\section*{Keldysh circuit-theory action of a connector}

\subsection*{Statement}

\textbf{Conventions.} $N_k$ is the number of electrons of one spin species that enter terminal $k$ during the time $t$, counted negative when they leave it. The generating function is $Z(\chi)=\langle \mathrm{e}^{\mathrm{i}\sum_k\chi_kN_k}\rangle$, and $\ln Z$ is the branch that vanishes at $\chi=0$. Planck's constant is $h$, the elementary charge is $e>0$, and $\sigma_x,\sigma_y,\sigma_z$ are Pauli matrices in Keldysh space. A terminal with occupation $f_k(E)$ and counting field $\chi_k$ has the matrix
\begin{equation}
G_k=\mathrm{e}^{-\mathrm{i}\chi_k\sigma_x/2}
\begin{pmatrix}1&2(1-2f_k)\\0&-1\end{pmatrix}
\mathrm{e}^{\mathrm{i}\chi_k\sigma_x/2},\qquad G_k^2=1. \label{G}
\end{equation}

\textbf{Premises.}
\begin{enumerate}
\item Electrons do not interact and scatter elastically, and the two spin species are independent. The time $t$ is long, so that a mode carries $t\,dE/h$ independent one-electron states in the energy interval $dE$, and $\ln Z$ is taken to leading order in $t$.
\item Each mode arriving from terminal $k$ is occupied with probability $f_k(E)$, independently of all other modes.
\item An internal node mixes electrons so thoroughly that all modes leaving it at energy $E$ have one common occupation $f(E)$. Given $f$, different contacts transfer electrons independently, and electrons keep their energy on the node.
\item The node has so many levels, and its contacts so many channels, that sums over its histories may be replaced by their value at the stationary point. That point is time independent and continuously connected to $\chi=0$; $\chi$ lies in a neighbourhood of zero where this holds.
\end{enumerate}

\textbf{Results.} (i) A connector with transmission eigenvalues $T_n$ between terminals 1 and 2 has, per spin,
\begin{equation}
\ln Z=\frac{t}{2h}\int dE\sum_n\mathrm{Tr}\,\ln\!\left[1+\frac{T_n}{4}\big(\{G_1,G_2\}-2\big)\right]. \label{action}
\end{equation}
This is the Levitov--Lesovik formula in matrix form.

(ii) For a node joined to terminals $k$ by connectors with eigenvalues $T_{kn}$, $\ln Z$ is the sum of the connector actions \eqref{action}, taken between $G_k$ and a node matrix $G$ with $G^2=1$ and $\mathrm{Tr}\,G=0$. The node matrix obeys matrix-current conservation,
\begin{equation}
\sum_kJ_k=0,\qquad J_k=\sum_n\frac{T_{kn}\,[G,G_k]}{4+T_{kn}(\{G,G_k\}-2)}. \label{kirchhoff}
\end{equation}

(iii) If all contacts are tunnel contacts, $T_{kn}\to0$ at fixed $g_k=\sum_nT_{kn}$, then with $g=\sum_kg_k$
\begin{equation}
\ln Z=\frac{t}{2h}\int dE\left[\sqrt{g^2+4\sum_{k<l}g_kg_l\,p_{kl}}-g\right], \label{tunnel}
\end{equation}
\begin{equation}
p_{kl}=f_k(1-f_l)\big(\mathrm{e}^{\mathrm{i}(\chi_l-\chi_k)}-1\big)+f_l(1-f_k)\big(\mathrm{e}^{\mathrm{i}(\chi_k-\chi_l)}-1\big). \label{p}
\end{equation}

\subsection*{Proof}

\textbf{Step 1: counting in one channel.} The singular-value decomposition of the transmission block of the unitary scattering matrix rotates the modes within each terminal. It leaves independent pairs of modes, one from each terminal, with transmission probability $T_n$, and possibly unpaired modes that are fully reflected and transfer nothing. By premise 2 the occupations within a terminal are $f_k$ times the unit matrix, so the rotation does not change them.

Consider one state in each mode of a pair, and set $\chi=\chi_1-\chi_2$. Since $N_2=-N_1$, the counting factor is $\mathrm{e}^{\mathrm{i}\chi N_1}$. Its average in the four initial configurations is as follows.
\begin{itemize}
\item Both states empty, probability $(1-f_1)(1-f_2)$: the average is $1$.
\item Only the state from terminal 1 filled, probability $f_1(1-f_2)$: the electron leaves terminal 1 with probability $T_n$, which gives $1+T_n(\mathrm{e}^{-\mathrm{i}\chi}-1)$.
\item Only the state from terminal 2 filled, probability $f_2(1-f_1)$: likewise $1+T_n(\mathrm{e}^{\mathrm{i}\chi}-1)$.
\item Both filled, probability $f_1f_2$: by the Pauli principle both outgoing states are filled, so $N_1=0$ and the average is $1$.
\end{itemize}
The four probabilities add up to one, so the weighted average is $1+T_np_{12}$ with $p_{12}$ from \eqref{p}. Independent states multiply their generating functions, hence
\begin{equation}
\ln Z=\frac{t}{h}\int dE\sum_n\ln(1+T_np_{12}), \label{LL}
\end{equation}
which is the Levitov--Lesovik formula.

\textbf{Step 2: matrix form.} Write $G_k=v_k\cdot\sigma$ with a complex vector $v_k$. At $\chi_k=0$, comparison with \eqref{G} gives $v_k=(1-2f_k,\ \mathrm{i}(1-2f_k),\ 1)$. The exponentials in \eqref{G} rotate this vector about the $x$ axis by the angle $\chi_k$:
\begin{equation}
\begin{aligned}
v_{k,y}&=\mathrm{i}(1-2f_k)\cos\chi_k-\sin\chi_k,\\
v_{k,z}&=\mathrm{i}(1-2f_k)\sin\chi_k+\cos\chi_k .
\end{aligned}
\end{equation}
Adding and subtracting these components yields
\begin{equation}
\begin{gathered}
v_{k,x}=1-2f_k,\\
v_{k,z}+\mathrm{i}v_{k,y}=2f_k\mathrm{e}^{-\mathrm{i}\chi_k},\qquad
v_{k,z}-\mathrm{i}v_{k,y}=2(1-f_k)\mathrm{e}^{\mathrm{i}\chi_k}.
\end{gathered} \label{lightcone}
\end{equation}
For two matrices, $v_{k,y}v_{l,y}+v_{k,z}v_{l,z}$ is half the sum of the two crossed products of such combinations. Therefore
\begin{equation}
\begin{aligned}
v_k\cdot v_l={}&(1-2f_k)(1-2f_l)+2f_k(1-f_l)\mathrm{e}^{\mathrm{i}(\chi_l-\chi_k)}\\
&+2f_l(1-f_k)\mathrm{e}^{\mathrm{i}(\chi_k-\chi_l)} .
\end{aligned}
\end{equation}
Since $(1-2f_k)(1-2f_l)=1-2f_k(1-f_l)-2f_l(1-f_k)$, this equals $1+2p_{kl}$. The Pauli algebra gives $\{G_k,G_l\}=2\,v_k\cdot v_l$ times the unit matrix, so
\begin{equation}
\tfrac14\big(\{G_k,G_l\}-2\big)=p_{kl}\,. \label{key}
\end{equation}
For $k=l$ one has $p_{kk}=0$, which confirms $G_k^2=1$. Inserting \eqref{key} into \eqref{LL}, and replacing the logarithm of a scalar by half the trace of the logarithm of that scalar times the $2\times2$ unit matrix, gives \eqref{action}. This proves (i).

\textbf{Step 3: sum over node histories.} Take an energy slice of width $\Delta E$ and divide $t$ into intervals of length $\tau$, long enough for \eqref{LL} and short enough for $f$ to stay constant within each. If the level spacing per spin is $\delta$, the slice holds $Q_j=f_j\Delta E/\delta$ electrons at the start of interval $j$. Let $n_k$ electrons pass from the node into terminal $k$ during this interval. Conservation at fixed energy requires $Q_{j+1}-Q_j+\sum_kn_k=0$, which is imposed by the factor
\begin{equation}
\int_{-\pi}^{\pi}\frac{d\lambda_j}{2\pi}\,
\exp\Big[-\mathrm{i}\lambda_j\Big(Q_{j+1}-Q_j+\sum_kn_k\Big)\Big].
\end{equation}
The numbers $n_k$ now carry the factor $\mathrm{e}^{\mathrm{i}\sum_k(\chi_k-\lambda_j)n_k}$. By premise 3 its average at given $f_j$ is a product over contacts, and each contact is a connector between terminal $k$ and a reservoir with occupation $f_j$ and counting field $\lambda_j$. Denote by $p_k(f,\lambda)$ the expression \eqref{p} with $f_l,\chi_l$ replaced by $f,\lambda$. The weight of a history is then $\mathrm{e}^{A}$ with
\begin{equation}
A=\sum_j\Big[-\mathrm{i}\lambda_j(Q_{j+1}-Q_j)+\frac{\tau\Delta E}{h}\sum_{k,n}\ln\big(1+T_{kn}p_k(f_j,\lambda_j)\big)\Big].
\end{equation}
At the time-independent stationary point of premise 4 the first term vanishes and the intervals add up to $t$. Summation over slices gives
\begin{equation}
\ln Z=\frac th\int dE\ \mathop{\mathrm{stat}}_{f,\lambda}\ \sum_{k,n}\ln\big(1+T_{kn}p_k(f,\lambda)\big). \label{stat}
\end{equation}
Let $G$ be the matrix \eqref{G} built from $f$ and $\lambda$. The identity \eqref{key} is algebraic and holds for complex $f$ and $\lambda$ too. Hence the function in \eqref{stat} is the sum of connector actions
\begin{equation}
S[G]=\frac{t}{2h}\int dE\sum_{k,n}\mathrm{Tr}\ln\Big[1+\frac{T_{kn}}4\big(\{G_k,G\}-2\big)\Big]. \label{S}
\end{equation}

\textbf{Step 4: variations of the node matrix.} The traceless matrices with $G^2=1$ form the surface $v\cdot v=1$, which has two complex dimensions. By \eqref{lightcone}, the derivative of $v$ with respect to $f$ has the $x$ component $-2$, whereas the derivative with respect to $\lambda$ has a vanishing $x$ component. The latter derivative is not zero, because $2f\mathrm{e}^{-\mathrm{i}\lambda}$ and $2(1-f)\mathrm{e}^{\mathrm{i}\lambda}$ cannot vanish together. The two derivatives are thus linearly independent and span all variations within the surface. Stationarity in $(f,\lambda)$ is therefore the same as stationarity of $S[G]$ under every variation that respects $G^2=1$.

Such a variation satisfies $G\,\delta G+\delta G\,G=0$. With $w=\tfrac12\delta G\,G$ one finds
\begin{equation}
[w,G]=\tfrac12\big(\delta G\,G^2-G\,\delta G\,G\big)=\tfrac12(\delta G+\delta G)=\delta G .
\end{equation}
Conversely, $[w,G]$ is an allowed variation for every $2\times2$ matrix $w$, because it is traceless and anticommutes with $G$.

\textbf{Step 5: matrix-current conservation.} Since $\{G_k,G\}$ is a multiple of the unit matrix, the logarithm in \eqref{S} varies like a scalar function:
\begin{equation}
\delta S=\frac{t}{2h}\int dE\sum_{k,n}\frac{T_{kn}\,\mathrm{Tr}\{G_k,\delta G\}}{4+T_{kn}(\{G_k,G\}-2)} .
\end{equation}
Cyclic invariance of the trace gives $\mathrm{Tr}\{G_k,[w,G]\}=2\,\mathrm{Tr}\,G_k(wG-Gw)=2\,\mathrm{Tr}\,w[G,G_k]$, so that
\begin{equation}
\delta S=\frac th\int dE\ \mathrm{Tr}\Big(w\sum_kJ_k\Big).
\end{equation}
As $w(E)$ is arbitrary, $\delta S=0$ is equivalent to \eqref{kirchhoff}. This proves (ii).

The matrices $J_k$ contain the charge current. From \eqref{G}, $\partial G_k/\partial\chi_k=-\tfrac{\mathrm{i}}2[\sigma_x,G_k]$. Because $S$ is stationary in $G$, only the explicit dependence on $\chi_k$ contributes to the derivative, and the same steps give
\begin{equation}
\frac{\partial\ln Z}{\partial(\mathrm{i}\chi_k)}=\frac{t}{2h}\int dE\ \mathrm{Tr}\,(\sigma_xJ_k).
\end{equation}
At $\chi=0$ and $\lambda=0$ the denominators in $J_k$ equal $4$ and $\mathrm{Tr}\,\sigma_x[G,G_k]=8(f-f_k)$. The mean number entering terminal $k$ is thus $(t/h)\int dE\,g_k(f-f_k)$, and conservation fixes $f=\sum_kg_kf_k/g$.

\textbf{Step 6: tunnel contacts.} For $T_{kn}\to0$ the denominators in \eqref{kirchhoff} tend to $4$, and the condition becomes $[G,W]=0$ with $W=\sum_kg_kG_k=V\cdot\sigma$. In vector form $v\times V=0$, hence $0=V\times(v\times V)=v\,(V\cdot V)-V\,(V\cdot v)$, and $v$ is parallel to $V$ where $V\cdot V\neq0$. Normalisation leaves $G=\pm W/\sqrt{V\cdot V}$. At $\chi=0$ one has $V_z=g$, $V\cdot V=g^2$ and $v_z=1$, which selects the plus sign on the branch connected to $\chi=0$.

In the same limit the logarithm in \eqref{S} reduces to its linear term. With $\{W,G\}=2\sqrt{V\cdot V}$,
\begin{equation}
\ln Z=\frac{t}{2h}\int dE\ \tfrac14\mathrm{Tr}\big(\{W,G\}-2g\big)=\frac{t}{2h}\int dE\,\big(\sqrt{V\cdot V}-g\big).
\end{equation}
Finally, $v_k\cdot v_l=1+2p_{kl}$ and $p_{kk}=0$ give
\begin{equation}
V\cdot V=\sum_{k,l}g_kg_l(1+2p_{kl})=g^2+4\sum_{k<l}g_kg_lp_{kl},
\end{equation}
which proves (iii). $\blacksquare$

\subsection*{Illustration: metallic island with three tunnel contacts}

A model metallic island obeys the premises above and is kept at zero temperature. The electron energies in terminal 1 are filled up to $eU$ above those in terminals 2 and 3, with $U=$ 0.1 mV. The contacts have the assumed transmission sums $g_1=$ 40, $g_2=$ 20 and $g_3=$ 30 per spin.

In the window of width $eU$ one has $f_1=1$ and $f_2=f_3=0$. Outside it the three occupations are equal to each other and either 0 or 1, so that all $p_{kl}$ vanish. Inside it $p_{23}=0$, and \eqref{tunnel} becomes
\begin{equation}
\ln Z=\frac{eUt}{2h}\left[\sqrt{g^2+4g_1\sum_{k=2,3}g_k\big(\mathrm{e}^{\mathrm{i}(\chi_k-\chi_1)}-1\big)}-g\right].
\end{equation}
Differentiation with respect to $\mathrm{i}\chi_2$ and $\mathrm{i}\chi_3$ at $\chi=0$ gives, for $k=2,3$,
\begin{equation}
\begin{gathered}
\langle N_k\rangle=\frac{eUt}{h}\frac{g_1g_k}{g},\qquad
F_k\equiv\frac{\langle\delta N_k^2\rangle}{\langle N_k\rangle}=1-\frac{2g_1g_k}{g^2},\\
\langle\delta N_2\,\delta N_3\rangle=-\frac{eUt}{h}\,\frac{2g_1^2g_2g_3}{g^3}.
\end{gathered}
\end{equation}

Both spin species together carry a current of magnitude $2e\langle N_k\rangle/t$ into terminal $k$. The zero-frequency cross-spectrum, defined as twice the time integral of the current correlator, is $S_{23}=4e^2\langle\delta N_2\,\delta N_3\rangle/t$. The model island then has
\begin{itemize}
\item a mean occupation $g_1/g=$ 0.444 in the window;
\item currents of 68.9 nA into terminal 2 and 103 nA into terminal 3;
\item Fano factors $F_2=$ 0.802 and $F_3=$ 0.704;
\item a cross-spectrum $S_{23}=$ −6.54 × 10⁻²⁷ A$^2$\,s;
\item a correlation coefficient $\langle\delta N_2\,\delta N_3\rangle/\sqrt{\langle\delta N_2^2\rangle\langle\delta N_3^2\rangle}=$ −0.322.
\end{itemize}
The negative sign of the last two values means that an excess of electrons entering terminal 2 is accompanied, on average, by a deficit in terminal 3.

The transmission sum $g_1$ is varied in the plot of the two Fano factors and the correlation coefficient, with $g_2=$ 20 and $g_3=$ 30 held fixed. All three curves have their minimum at $g_1=g_2+g_3$, where the mean occupation in the window is 1/2. Towards either end of the range the Fano factors rise towards 1 and the anticorrelation weakens.

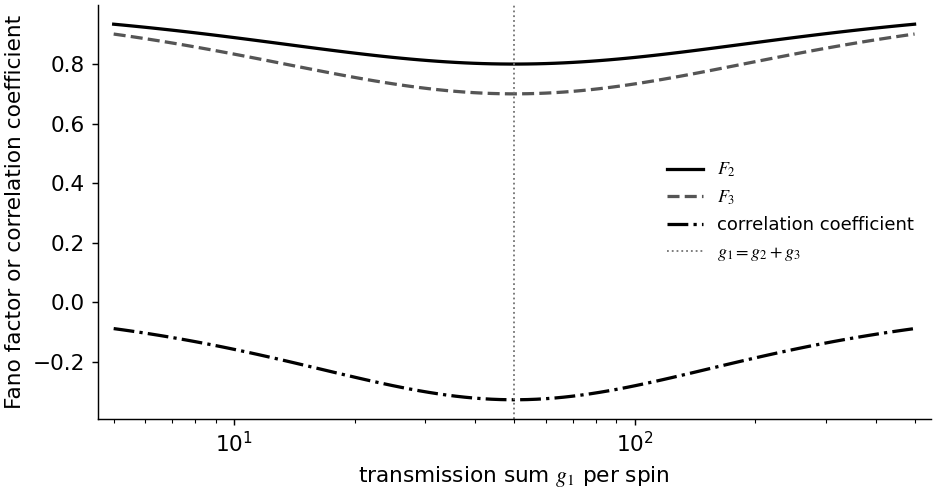

